# Minimum block size for a density test structure

**Student:** My scribe-line monitor pad is a square of side 100 µm. Its pattern density is 0.8 and the layout around it has density 0.4. Surely the polishing model sees 0.8 at the middle of the pad?

**Lecturer:** The model sees a weighted average of density. Put the origin at the centre of a square block of side $L$, with axes along its sides. Let the density be $\rho_1$ inside and $\rho_2\neq\rho_1$ everywhere outside. The effective density at the centre is

$$\rho_{\rm eff}=\iint \rho(x,y)\,K(x,y)\,dx\,dy,\qquad K=\frac{1}{2\pi s^2}\,e^{-(x^2+y^2)/(2s^2)} .$$

Here $s$ is the standard deviation along each axis, and $K$ integrates to 1 over the plane.

**Student:** And what counts as the block "reporting its own density"?

**Lecturer:** We measure the shortfall against the contrast between block and surround:

$$\eta=\frac{\rho_1-\rho_{\rm eff}}{\rho_1-\rho_2}.$$

The block passes if $\eta\le e$, with a chosen tolerance $0<e<1$. The claim is

$$\rho_{\rm eff}=\rho_2+(\rho_1-\rho_2)\left[\operatorname{erf}\!\left(\frac{L}{2\sqrt2\,s}\right)\right]^2,$$

so the block passes if and only if the squared error function is at least $1-e$. The convention is $\operatorname{erf}(z)=\frac{2}{\sqrt\pi}\int_0^z e^{-t^2}dt$.

## First derivation: weight inside, in Cartesian coordinates

**Student:** Show me where the square comes from.

**Lecturer:** Write the density as $\rho_2$ everywhere plus an excess $\rho_1-\rho_2$ on the block. Since $K$ integrates to 1,

$$\rho_{\rm eff}=\rho_2+(\rho_1-\rho_2)W,\qquad W=\int_{-L/2}^{L/2}\!\int_{-L/2}^{L/2}K\,dx\,dy .$$

The exponential of a sum is a product, and the limits on $x$ do not depend on $y$. The double integral is therefore the square of a single one:

$$W=\left[\frac{1}{\sqrt{2\pi}\,s}\int_{-L/2}^{L/2}e^{-x^2/(2s^2)}dx\right]^2 .$$

Substitute $x=\sqrt2\,s\,t$. Then $dx=\sqrt2\,s\,dt$, and the limits become $\pm u$ with

$$u=\frac{L}{2\sqrt2\,s}.$$

The bracket becomes $\frac{1}{\sqrt\pi}\int_{-u}^{u}e^{-t^2}dt=\operatorname{erf}(u)$, because the integrand is even. Hence $W=\operatorname{erf}^2(u)$, which is the claimed effective density.

From the definition of $\eta$, we get $\eta=1-W$. The condition $\eta\le e$ is thus $\operatorname{erf}^2(u)\ge1-e$.

**Student:** I'd have sized the block along one axis and stopped at $\operatorname{erf}(u)=1-e$.

**Lecturer:** Then $W=(1-e)^2$ and the error is $2e-e^2$, which exceeds $e$ for every $0<e<1$. At a tolerance of 0.05 your block would have an error of 0.0975. The surround enters across both pairs of sides.

## Second derivation: weight outside, along rays

**Student:** That relied on the kernel splitting neatly into $x$ and $y$. Can you get there without the split?

**Lecturer:** Yes. Start from the opposite description: density $\rho_1$ everywhere, with a change $\rho_2-\rho_1$ outside the block. Then

$$\rho_{\rm eff}=\rho_1-(\rho_1-\rho_2)\,\eta,$$

where $\eta$, the same contrast error as before, is now the kernel weight lying outside the square.

Use polar coordinates. A wedge of angle $d\theta$ holds a share $d\theta/(2\pi)$ of the total weight. Within it, the fraction beyond radius $R$ is

$$\int_R^\infty\frac{r}{s^2}\,e^{-r^2/(2s^2)}dr=e^{-R^2/(2s^2)} .$$

Measure $\theta$ from the perpendicular to one side. For $0\le\theta\le\pi/4$ the ray leaves the square at $R=L/(2\cos\theta)$. By symmetry, eight such sectors cover all directions, so

$$\eta(u)=\frac{4}{\pi}\int_0^{\pi/4}e^{-u^2\sec^2\theta}\,d\theta,\qquad u=\frac{L}{2\sqrt2\,s}.$$

**Student:** I see no error function there.

**Lecturer:** Differentiate with respect to $u$, then put $t=\tan\theta$, so that $dt=\sec^2\theta\,d\theta$ and $\sec^2\theta=1+t^2$:

$$\frac{d\eta}{du}=-\frac{8u}{\pi}\int_0^{\pi/4}\sec^2\theta\,e^{-u^2\sec^2\theta}d\theta=-\frac{8u}{\pi}\,e^{-u^2}\int_0^1e^{-u^2t^2}dt .$$

With $w=ut$, the factor $u\int_0^1e^{-u^2t^2}dt$ becomes $\int_0^u e^{-w^2}dw=\frac{\sqrt\pi}{2}\operatorname{erf}(u)$. Therefore

$$\frac{d\eta}{du}=-\frac{4}{\sqrt\pi}\,e^{-u^2}\operatorname{erf}(u)=-\frac{d}{du}\operatorname{erf}^2(u).$$

So $\eta+\operatorname{erf}^2(u)$ is constant. At $u=0$ the integral gives $\eta=1$, while $\operatorname{erf}(0)=0$, so the constant is 1. Hence $\eta=1-\operatorname{erf}^2(u)$. Inserting this in $\rho_{\rm eff}=\rho_1-(\rho_1-\rho_2)\eta$ gives the claimed effective density, and $\eta\le e$ gives the same criterion.

**Student:** Did the longer route buy us anything?

**Lecturer:** Bounds on the size. On the interval of integration $1\le\sec^2\theta\le2$, so

$$e^{-2u^2}\le\eta\le e^{-u^2}.$$

At the threshold $\eta=e$, this gives

$$2s\sqrt{\ln(1/e)}\le L_{\min}\le2\sqrt2\,s\sqrt{\ln(1/e)} .$$

## What it says about the pad

**Student:** Now give me the actual minimum.

**Lecturer:** The error function increases with its argument, so there is one threshold:

$$L_{\min}=2\sqrt2\,s\,u_*,\qquad \operatorname{erf}(u_*)=\sqrt{1-e}.$$

Take a model process with an assumed kernel standard deviation $s$ of 1 mm, and keep the tolerance $e$ at 0.05. Then $u_*$ is 1.581, and the results are:

| Quantity | Value |
|---|---|
| Lower bound on $L_{\min}$ | 3.46 mm |
| Minimum side $L_{\min}$ | 4.47 mm |
| Upper bound on $L_{\min}$ | 4.90 mm |
| Weight $W$ of your pad | 0.00159 |
| Effective density at your pad's centre | 0.40064 |

Your pad is smaller than $L_{\min}$, so it fails in this model.

How large must a block be before its contrast error falls to the tolerance? The plot shows $\eta$ and its two bounds against the side $L$, with $s$ fixed at 1 mm and the tolerance $e$ at 0.05. The exact curve meets the tolerance at $L_{\min}$, between the crossings of the two bounds.

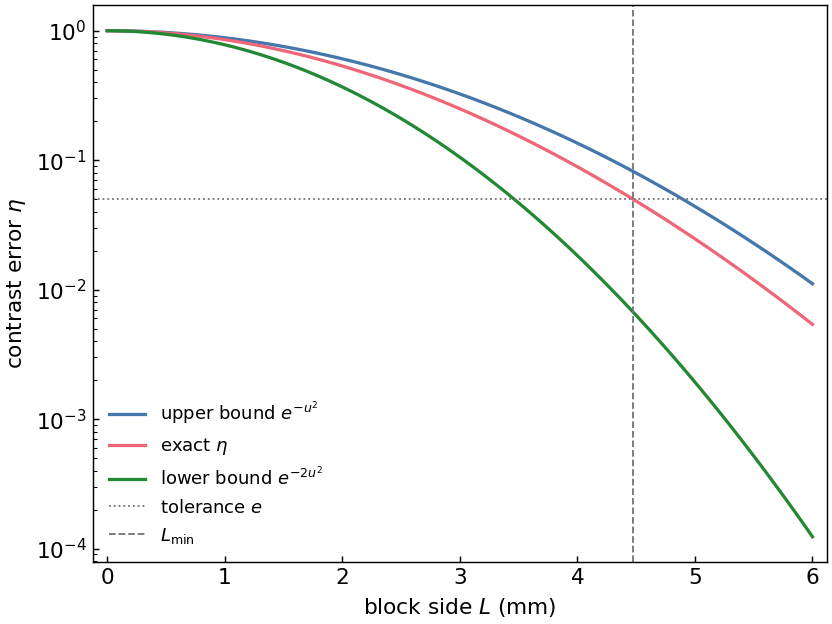

**Student:** That weight looks absurdly small. Did you lose a factor?

**Lecturer:** Check it without the error function. The kernel nowhere exceeds its central value $1/(2\pi s^2)$, so $W$ cannot exceed the pad area times that value, $L^2/(2\pi s^2)$. For your pad this ceiling is 0.00159, and the computed weight lies below it.

**Student:** Suppose I can't enlarge the pad. What kernel would let it pass?

**Lecturer:** Solve the same threshold for $s$:

$$s\le\frac{L}{2\sqrt2\,u_*}.$$

For your pad that means a standard deviation of at most 22.4 µm.

**Student:** And if it passes exactly at the threshold, is its density wrong by a fraction 0.05?

**Lecturer:** No, because $e$ is a fraction of the contrast. The error relative to the block's own density is $e\,|\rho_1-\rho_2|/\rho_1$, which for your two densities is 0.0250.

## What each route assumes

**Student:** If both routes give the same formula, do they rest on the same premises?

**Lecturer:** They share these:

- The effective density is a linear average with a normalised Gaussian kernel.
- The density is uniform within the block, and uniform at a different value over the whole plane outside it.
- The density is evaluated at the centre of the square.

They use different properties of the kernel.

**The Cartesian route** assumes that the kernel factorises along the directions of the block's sides. It does not need circular symmetry. For sides $L_x,L_y$ and standard deviations $s_x,s_y$ along them, the same steps give

$$W=\operatorname{erf}\!\left(\frac{L_x}{2\sqrt2\,s_x}\right)\operatorname{erf}\!\left(\frac{L_y}{2\sqrt2\,s_y}\right).$$

**The ray route** assumes that the kernel is circularly symmetric, and that the square's symmetry lets one sector stand for all eight. It does not need factorisation. If $T(R)$ is the weight of any normalised circular kernel beyond radius $R$, the same geometry gives

$$\eta=\frac4\pi\int_0^{\pi/4}T\!\left(\frac{L}{2\cos\theta}\right)d\theta .$$

The Gaussian form enters this route through $T(R)=e^{-R^2/(2s^2)}$, and that form turns the integral into $1-\operatorname{erf}^2(u)$.

**Student:** So if my kernel were circular but not Gaussian, I'd keep the rays and drop the error function.

**Lecturer:** Yes. You would put your kernel's $T(R)$ into the last integral and find the side at which $\eta=e$.